Dear Marit,

Your two phosphorus nuclei, six gates and two-outcome electron readout have fewer observable parameters than free matrix entries. I count them first, then infer the five observable parameters of a one-gate experiment from five frequencies.

**What the readout determines**

For nuclear dimension $d$, let $P_0=1$ and let $P_j$ be the other Pauli products, $n=d^2$ in all. The state has coordinates $v_j=\mathrm{Tr}(P_j\rho)$, the effect is $E=\sum_j e_jP_j$, and the gates are real $n\times n$ matrices $G_k$. With $u^T=(1,0,\dots,0)$, trace preservation reads $u^Tv=1$ and $u^TG_k=u^T$. A sequence gives

$$p=e^TG_{k_m}\cdots G_{k_1}v .$$

The other outcome has the row $u^T-e^T$. Take any invertible $M$ with $u^TM=u^T$. The change

$$v\to Mv,\qquad G_k\to MG_kM^{-1},\qquad e^T\to e^TM^{-1}$$

preserves every probability, because each $M^{-1}M$ cancels. This gauge group has $n(n-1)$ parameters.

Conversely, let the columns of $B$ be $G_1^jv$ and the rows of $A$ be $e^TG_1^i$, with $i,j=0,\dots,n-1$. For diagonal $G_1$ with distinct eigenvalues, one of them 1 in the first place, and nonzero entries in $v$ and $e$, $\det(AB)\neq0$ by Vandermonde's determinant. This determinant is a polynomial in the parameters, so it is nonzero for generic models.

If a primed model gives the same probabilities, then $A'B'=AB$ and $A'G'_kB'=AG_kB$. Setting $M=B'B^{-1}=A'^{-1}A$ gives $G'_k=MG_kM^{-1}$. Likewise $A'v'=Av$ and $e'^TB'=e^TB$ give the state and effect changes, and the first rows of $B$ and $B'$, all ones, give $u^TM=u^T$. An $M$ that leaves the model unchanged obeys $MB=B$, hence $M=1$. The full gauge dimension is therefore subtracted:

$$N_{\rm obs}=Kn(n-1)+(n-1)+n-n(n-1)=(K-1)d^2(d^2-1)+2d^2-1 .$$

For $d=4$ and $K=6$, 1471 parameters minus 240 gauge parameters leave 1231. Positivity imposes inequalities, which do not lower the dimension inside the physical region.

**The inverse problem**

Gate $G_1$ is meant to turn the first nucleus by a quarter turn. Prepare, apply it $m$ times, and read out. These frequencies were made for this exercise, with 10000 shots each, and rounded to steps of 0.001:

| $m$ | $p_m$ |
|---|---|
| 0 | 0.940 |
| 1 | 0.509 |
| 2 | 0.106 |
| 3 | 0.550 |
| 4 | 0.887 |

Assume that the effect depends on three coordinates $(1,y,z)$ of the first nucleus and that $G_1$ updates these from one another. The counting argument with $n=3$, $K=1$ then gives five observable parameters, matching five data.

Let the lower $2\times2$ block of the reduced $G_1$ have trace $s$ and determinant $t$. Cayley and Hamilton's theorem gives $(G_1^2-sG_1+t)(G_1-1)=0$. Hence $q_m=p_{m+1}-p_m$ obeys $q_{m+2}=sq_{m+1}-tq_m$. With $\Delta=q_1^2-q_0q_2\neq0$, the equations for $m=0,1$ yield

$$s=\frac{q_1q_2-q_0q_3}{\Delta},\qquad t=\frac{q_2^2-q_1q_3}{\Delta}.$$

The stationary probability $a$ follows from applying the same recurrence to $p_m-a$:

$$a=\frac{p_2-sp_1+tp_0}{1-s+t}.$$

The set $(s,t,a,p_0,p_1)$ fixes every later $p_m$. Here $s^2<4t$, so the block eigenvalues are $fe^{\pm i\theta}$ with $f=\sqrt t$ and $\cos\theta=s/(2f)$, $0<\theta<\pi$. The sign of $\theta$ is gauge: $M=\mathrm{diag}(1,1,-1)$ reverses a rotation in the $(y,z)$ plane.

**How the errors carry through**

Differentiating the two recurrences gives $q_1\delta s-q_0\delta t=\epsilon_0$ and $q_2\delta s-q_1\delta t=\epsilon_1$, where

$$\epsilon_j=-t\,\delta p_j+(s+t)\,\delta p_{j+1}-(1+s)\,\delta p_{j+2}+\delta p_{j+3}.$$

Therefore, to first order,

$$\delta s=\frac{q_1\epsilon_0-q_0\epsilon_1}{\Delta},\qquad \delta t=\frac{q_2\epsilon_0-q_1\epsilon_1}{\Delta},$$

$$\delta f=\frac{\delta t}{2f},\qquad \delta\theta=-\frac{\delta s-s\,\delta t/(2t)}{2f\sin\theta},$$

$$\delta a=\frac{\delta p_2-s\,\delta p_1+t\,\delta p_0-(p_1-a)\delta s+(p_0-a)\delta t}{1-s+t}.$$

Take independent errors, binomial counting with the observed frequencies, and uniform rounding errors of full width $w$, the rounding step. For $N$ shots,

$$\sigma_m^2=\frac{p_m(1-p_m)}{N}+\frac{w^2}{12}.$$

Squaring the coefficient of each $\delta p_m$, weighting by $\sigma_m^2$ and summing gives the variances. The results, with one standard error, are

- $s=$ -0.095 ± 0.017
- $t=$ 0.9411 ± 0.0048
- $a=$ 0.5103 ± 0.0017
- $f=$ 0.9701 ± 0.0025
- $\theta=$ 92.81° ± 0.51°

The other two parameters are $p_0$ and $p_1$ themselves, with errors $\sigma_0$ and $\sigma_1$. The contraction $1-f$ exceeds five standard errors, and the over-rotation beyond 90° exceeds three.

Both curves level off at large $N$, where rounding rather than counting limits the errors. They show the contraction $1-f$ and the over-rotation $\theta-\pi/2$, each divided by its standard error, against the number of shots per frequency, with the five frequencies and the rounding step $w=$ 0.001 held fixed. At the marked 10000 shots both are still rising, so more shots would sharpen both results.

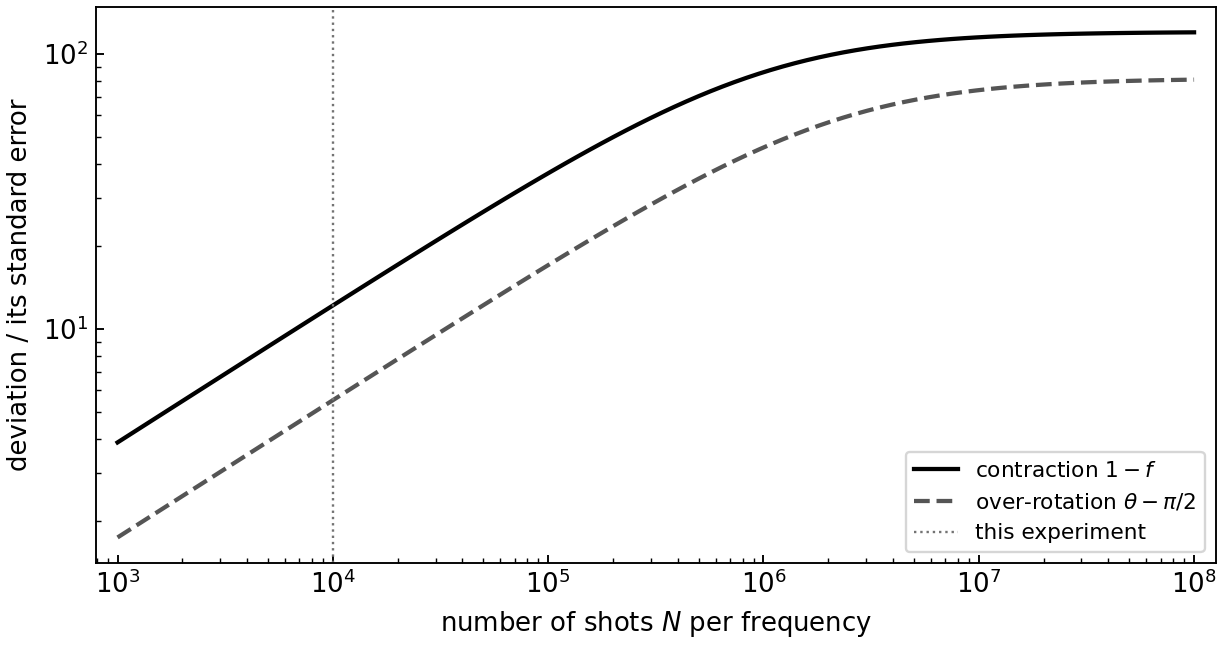

The division of lost contrast between preparation and readout remains undetermined. The gauge change $M=\mathrm{diag}(1,\kappa,\kappa)$ multiplies the state's $y,z$ coordinates by $\kappa$ and divides the effect's by $\kappa$, while every $p_m$ stays fixed. For a model inside the physical region, $\kappa$ close to 1 keeps it there.

Yours,
Anton